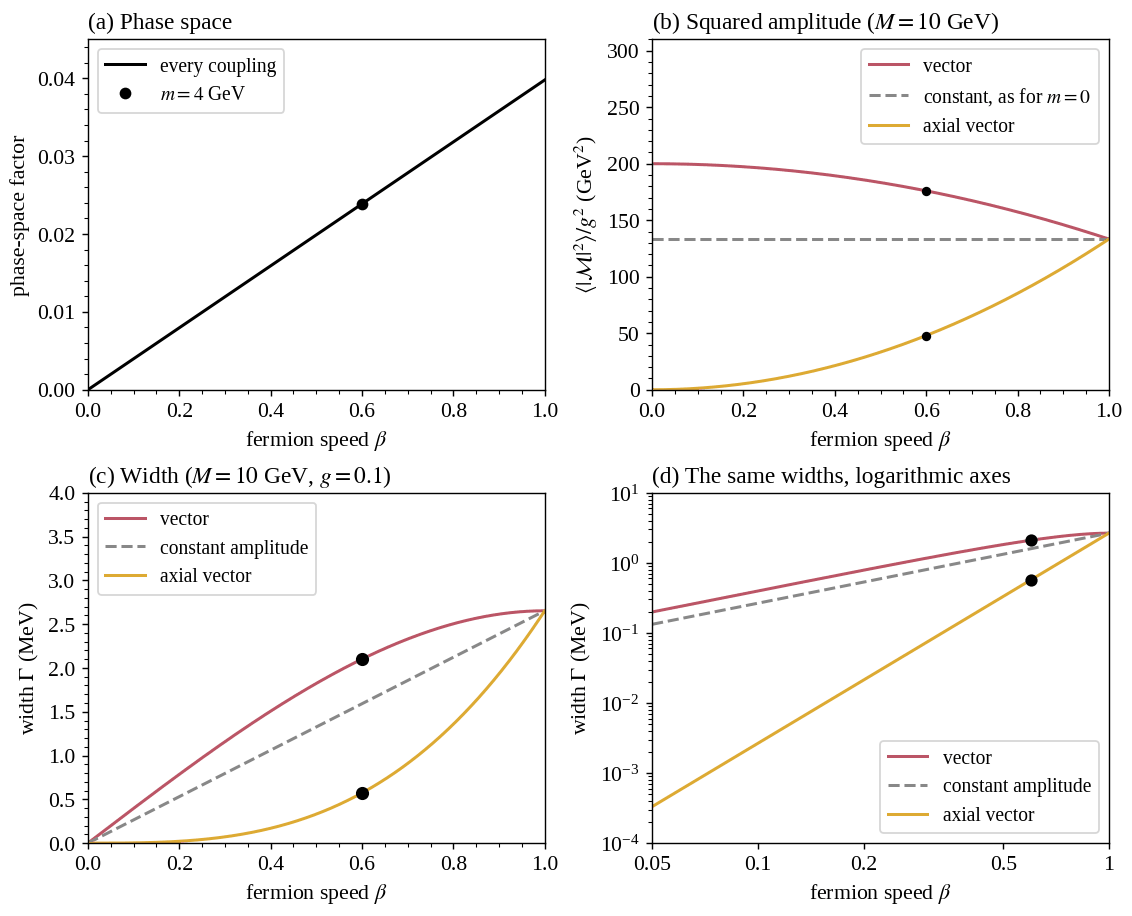

A spin-1 particle of mass $M = 10$ GeV decays at rest into a fermion and its antiparticle. We work at tree level, with no force between the products. $M$ and the coupling $g$ stay fixed; moving left along any axis means making the fermions heavier, and so slower.

Start at top left, panel (a). Phase space gives one power of $\beta$, whatever the coupling.

Now panel (b), where the coupling enters. Look at the left edge. The red curve starts at a finite height: a vector coupling can make the pair at rest, in a ${}^3S_1$ state. The yellow curve starts at zero: the axial coupling needs $1^{++}$, which for this pair means ${}^3P_1$. That costs one power of momentum in the amplitude, two in the square.

Panel (c) multiplies the two. Look at the right edge this time, and at how the red curve arrives there: flat. To see why, step back from $\beta=1$ to $0.8$, which means fermions of 3 GeV each. Phase space loses a fifth. But in (b) the red curve has climbed from about 133 to about 157, a factor of 1.18. The product is $0.8\times1.18\approx0.94$. Those heavy fermions cost the vector width only 6%, while the axial width falls to $0.8^3$, about half.

The cancellation is exact at leading order. With $x=m^2/M^2$, where $m$ is the fermion mass,

$$\Gamma_V\propto(1+2x)\sqrt{1-4x}=1-6x^2+\dots,\qquad \Gamma_A\propto(1-4x)^{3/2}=1-6x+\dots$$

The vector width has no $m^2$ correction; the axial width does.

Panel (d) adds the exponents. Follow yellow from $\beta=1$ down to $0.1$ and count the decades it falls. One belongs to panel (a); the others belong to the amplitude. Then look at the far left, where red runs parallel to the dashed line. The factor between them is one you have already seen: the ratio of their starting heights in (b). Near threshold the partial wave sets the slope, and the first nonzero term of the amplitude sets the height: for red, its value at rest; for yellow, the term linear in momentum.